Question: What controls the limits of the Hartmann ring-shaped potential, and where does a benzene-sized ring sit?

I am working with the Hartmann potential for an electron,

V = −2ησ² Ry a₀/r + η²σ² Ry a₀²/(r² sin²θ),

where η and σ are positive, Ry is the Rydberg energy and a₀ is the Bohr radius. I want to use it as a one-electron model for the π electrons of benzene, with the minimum at an assumed radius of 1.39 Å. The first term suggests a hydrogen-like spectrum, while the circular trough suggests a particle on a ring. Which limits of η and σ give which picture, what are the leading corrections, and where are the crossovers? With my radius, may I take the level spacings from the particle on a ring?

Answer

Apart from an overall scale, the two parameters act through one number, λ = ησ. Small λ gives hydrogen-like levels, and large λ gives a ring that vibrates and rotates. At every finite λ the rotational spacings are smaller than those of the particle on a ring.

The premises are the nonrelativistic Schrödinger equation for an electron of mass μ in the fixed potential V, with no interaction between electrons and no spin-dependent terms. The angle θ is measured from the ring axis z, φ is the azimuth, and energies are counted from V = 0 far from the centre and the axis.

1. Dimensional analysis

Set R = ηa₀ and D = σ²Ry. Completing the square gives

V = −D + D(1 − R/r)² + D(R/r)² cot²θ.   (1)

Both squares vanish on the circle r = R, θ = π/2, so R is the radius of the trough and D is its depth.

The four quantities ħ, μ, R and D involve three independent dimensions and therefore leave one dimensionless group. With Ry = ħ²/(2μa₀²), define

B = ħ²/(2μR²) = Ry/η²,   λ = √(D/B) = ησ.

A particle confined to a circle of radius R has energies Bm², with m an integer. In terms of x = r/R the Hamiltonian is

H/B = −∇² − 2λ²/x + λ²/(x² sin²θ).   (2)

Each eigenvalue is thus B times a function of λ. Replacing η by cη and σ by σ/c leaves λ unchanged, stretches all lengths by c and divides all energies by c². At fixed R and D, λ grows as √μ, so large λ is also the heavy-particle limit.

2. The spectrum

Put ψ = [u(x)/x] Θ(θ) e^(imφ). The barrier has the same form as the azimuthal kinetic energy m²/(x² sin²θ), and the two combine into M²/(x² sin²θ), with

M = √(m² + λ²).   (3)

The angular equation is

−(sinθ Θ′)′/sinθ + M²Θ/sin²θ = ℓ(ℓ + 1)Θ.

Near the axis its solutions behave as (sinθ)^(±M). I take the upper sign, which keeps the mean barrier energy finite. Imposing this at both poles makes Θ equal to (sinθ)^M times a Gegenbauer polynomial in cosθ of degree q = 0, 1, 2, …, with ℓ = M + q. Under the reflection z → −z the state has parity (−1)^q.

The radial equation is a Coulomb equation in which ℓ need not be an integer:

−u″ + [ℓ(ℓ + 1)/x² − 2λ²/x]u = −κ²u,   E = −Bκ².

Its regular solution is x^(ℓ+1) e^(−κx) times a confluent hypergeometric series. It is normalisable when the series ends at some degree p = 0, 1, 2, …, which requires λ²/κ = p + ℓ + 1. With k = p + q,

E(k, m) = −Bλ⁴/N² = −Dλ²/N² = −Ry η²σ⁴/N²,
N = k + 1 + M,   κ = λ²/N.   (4)

For given k and m there are k + 1 degenerate states.

Parabolic coordinates give the same count. With ξ = x(1 + cosθ) and ζ = x(1 − cosθ), one has 2x = ξ + ζ and x² sin²θ = ξζ. A product f₁(ξ)f₂(ζ)e^(imφ) is an eigenfunction of (2) if each factor, as a function of its variable t, obeys

(t fᵢ′)′ − [M²/(4t) + κ²t/4]fᵢ = −βᵢfᵢ,   β₁ + β₂ = λ².

The regular decaying solutions are t^(M/2) e^(−κt/2) times a Laguerre polynomial in κt of degree nᵢ, with βᵢ = κ[nᵢ + (M + 1)/2]. Adding the two constants returns (4) with k = n₁ + n₂.

3. Small λ: the Coulomb regime

The attractive term is that of a point charge Z = ησ² in units of the elementary charge, and Bλ⁴ = Z²Ry. Introduce n = k + |m| + 1 and δ = M − |m|, so that

E = −Z²Ry/(n + δ)².

For m ≠ 0 and λ ≪ |m|, expanding (3) gives δ = λ²/(2|m|) + O(λ⁴), and

E = −(Z²Ry/n²)[1 − λ²/(n|m|) + O(λ⁴)].   (5)

For m = 0 one has δ = λ, and for λ ≪ n

E = −(Z²Ry/n²)[1 − 2λ/n + 3λ²/n² + O(λ³)].   (6)

The coefficient of the barrier in (2) is λ², so the relative shift in (6) goes as the square root of that coefficient. First-order perturbation theory cannot produce it: a hydrogen-like state with m = 0 is nonzero on the axis, and its mean barrier energy contains the divergent integral ∫dθ/sinθ.

High excitation leads to the Coulomb regime too. The shift δ lies between 0 and λ and does not depend on k, so for n ≫ λ the energy is −(Z²Ry/n²)(1 − 2δ/n + …). Every λ > 0 therefore supports an infinite Rydberg series.

4. Large λ: the ring regime

Write s = k + 1 and take λ ≫ s and λ ≫ |m|. Then

N/λ = 1 + s/λ + m²/(2λ²) + O(λ⁻⁴).

Inserting this in E = −D(N/λ)⁻² and using (1 + y)⁻² = 1 − 2y + 3y² − 4y³ + … gives

E = −D + 2λBs + B(m² − 3s²) + (B/λ)(4s³ − 3sm²) + O(B/λ²).   (7)

The first term is the bottom of the trough. To identify the second, expand (1) about the circle:

V ≈ −D + D[(r − R)² + z²]/R².

The cross-section is an isotropic two-dimensional oscillator with μω²/2 = D/R², so ħω = 2√(BD) = 2λB. Its levels ħω(k + 1) have the degeneracy k + 1 found above.

The term Bm² is the particle on a ring. The anharmonic shift −3Bs² is of the same order, but it cancels in differences at fixed k. The term −3Bsm²/λ couples rotation to vibration and replaces B by B(1 − 3s/λ). The three energy scales stand in the ratio

D : ħω : B = λ² : 2λ : 1.

5. The limits in terms of η and σ

• σ → 0 at fixed η (a shallow trough of fixed radius). Equations (5) and (6) apply, and the binding energy vanishes as σ⁴, that is, as D².

• σ → ∞ at fixed η (a deep trough). Equation (7) applies. The quantum ħω = 2σRy/η grows while B stays fixed, so rotation separates from vibration.

• η → 0 at fixed σ (a small ring of fixed depth). The binding energy vanishes as η², although the depth does not change.

• η → ∞ at fixed σ (a large ring). Each level sinks to −D, with vibrational spacings falling as 1/η and rotational spacings as 1/η².

• η → 0 at fixed Z. Here λ = √(Zη) tends to zero while D = Z Ry/η diverges. The levels tend to −Z²Ry/n², with shifts proportional to √R for m = 0 and to R for m ≠ 0. A large depth by itself thus does not put the system in the ring regime.

6. Size and shape

For p = 0 the radial probability is u² ∝ x^(2N) e^(−2κx). The moments of this gamma distribution give

⟨r⟩/R = N(2N + 1)/(2λ²),   (8)

and a standard deviation of r equal to ⟨r⟩/√(2N + 1). In the ground state N = λ + 1 and the angular weight is (sinθ)^(2λ+1) dθ, so

⟨r⟩/R = 1 + 5/(2λ) + 3/(2λ²),   ⟨cos²θ⟩ = 1/(2λ + 3).   (9)

As λ → 0, ⟨cos²θ⟩ tends to the isotropic value 1/3 and ⟨r⟩ approaches 3a₀/(2Z), far outside the trough. As λ → ∞, the cloud becomes a tube around the circle, with root-mean-square width R/√(2λ) both radially and along z. Its mean radius exceeds R by 5R/(2λ) to leading order.

7. The crossovers

Binding. For m = 0, E = −Dλ²/(λ + s)² has a pole at λ = −s. The series in λ therefore converges for λ < s, and the series in 1/λ for λ > s. The crossover is λ = s, where the binding energy is D/4, and it moves up with vibrational excitation.

Barrier against rotation. The root in (3) has branch points at λ = ±i|m|. Its expansions about M = |m| and M = λ therefore exchange roles at λ = |m|.

Size. Setting ⟨r⟩ = 2R in (9) gives 2λ² − 5λ − 3 = 0. The mean radius of the ground state is below 2R for λ > 3.

Level order. Starting from m = 0, one vibrational quantum raises N by 1, while rotation raises it by √(m² + λ²) − λ. The two are equal at

λ = (m² − 1)/2.   (10)

The level with |m| = 1 thus lies below the vibrational excitation for every λ > 0. The level with |m| = 2 does so for λ > 3/2, and that with |m| = 3 for λ > 4.

Rotational spacing. Treating m² as a continuous variable in (4) gives

∂E/∂(m²) = B(λ/N)³(λ/M).   (11)

For m ≠ 0 both ratios are below 1 and rise towards 1 as λ grows. Integrating over m² shows that each rotational spacing at fixed k rises monotonically with λ towards the particle-on-a-ring value and stays below it. By (7) the leading relative deficit is 3s/λ, so the ring spacings require λ ≫ 3s.

8. Numbers for your ring

The assumed radius R = 1.39 Å gives η = 2.63 and B = 1.97 eV. It leaves λ open, because D = λ²B is a second, independent parameter.

I define the π states of the model as those odd under z → −z, and I place six electrons in them, two per orbital. The lowest odd family has p = 0 and q = 1, hence k = 1 and s = 2. By (10) the electrons fill its m = 0 and m = ±1 orbitals. The lowest empty odd level is m = ±2 of the same family if λ > 3/2, which means D > 4.44 eV. For a shallower trough it is the state p = 1, q = 1, m = 0.

For λ > 3/2 the gap between filled and empty π levels is therefore the rotational spacing

Δ = E(1, 2) − E(1, 1) = Bλ⁴[(2 + √(1 + λ²))⁻² − (2 + √(4 + λ²))⁻²].   (12)

Equations (5) and (7) give the two limits of this spacing:

Δ = Bλ⁴[(1/9 − 1/16) − (1/27 − 1/128)λ² + O(λ⁴)] for small λ,

Δ = 3B[1 − 6/λ + O(λ⁻²)] for large λ.

By (11), no choice of depth brings Δ up to 3B = 5.92 eV. In the table, the third and fourth columns refer to the ground state k = 0, m = 0.

λ | D (eV) | −E/D | ⟨r⟩/R | Δ/(3B)
0.5 | 0.493 | 0.111 | 12 | 8.80 × 10⁻⁴
1 | 1.97 | 0.250 | 5 | 0.0100
3 | 17.7 | 0.562 | 2 | 0.154
10 | 197 | 0.826 | 1.26 | 0.554
30 | 1770 | 0.937 | 1.08 | 0.820

Solving (12) numerically, Δ reaches half of 3B at λ = 8.49, or D = 142 eV. It reaches nine tenths at λ = 56.8, or D = 6.36 keV. The binding crossover of the lowest π level, λ = 2, lies much lower, at D = 7.89 eV.

Equation (12), divided by the particle-on-a-ring value 3B, is plotted against λ together with the same spacing between |m| = 1 and |m| = 2 for k = 0 and k = 2, from (4). All three curves rise towards 1 from below, and the higher the vibrational level, the later they approach it. At its binding crossover, λ = 2, the π gap is only 0.068 of the ring value, and it does not reach one half until λ = 8.49.

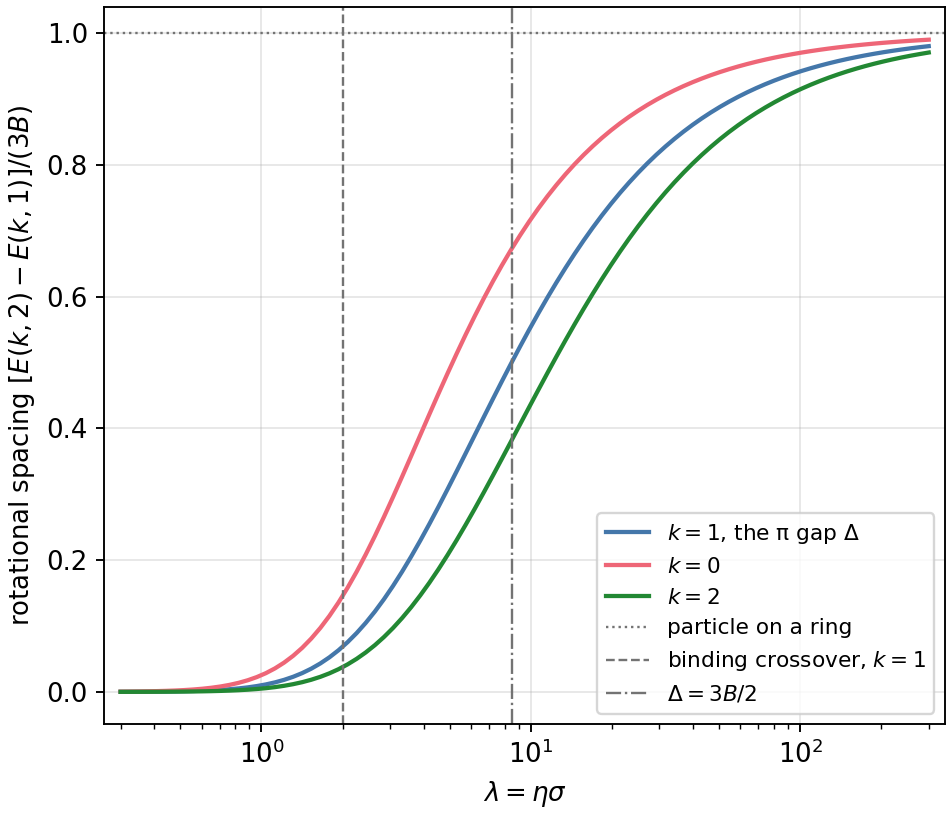

Now take an assumed depth D = 25 eV, so that the following values belong to the model and are not properties of benzene. Then σ = 1.36, λ = 3.56 and Z = 4.83, and (4) gives these π levels:

k = 1, m = 0 (filled): -10.25 eV
k = 1, m = ±1 (filled): -9.76 eV
k = 1, m = ±2 (empty): -8.56 eV
k = 2, m = 0 (empty): -7.36 eV

The gap is Δ = 1.20 eV, which is 0.202 of the particle-on-a-ring value. The vibrational step E(2, 0) − E(1, 0) is 2.89 eV, against ħω = 14.0 eV. By (8), the highest filled orbitals have ⟨r⟩ = 3.87 Å, or 2.79 times the radius of the trough.

Neither limit reproduces the gap at this depth. The leading Coulomb term gives 15.4 eV, more than ten times too large, and the corrected ring formula 3B(1 − 6/λ) is negative because λ < 6. The three lowest π levels of this model have the order m = 0, ±1, ±2 of a particle on a ring, but their spacings have to be taken from (4).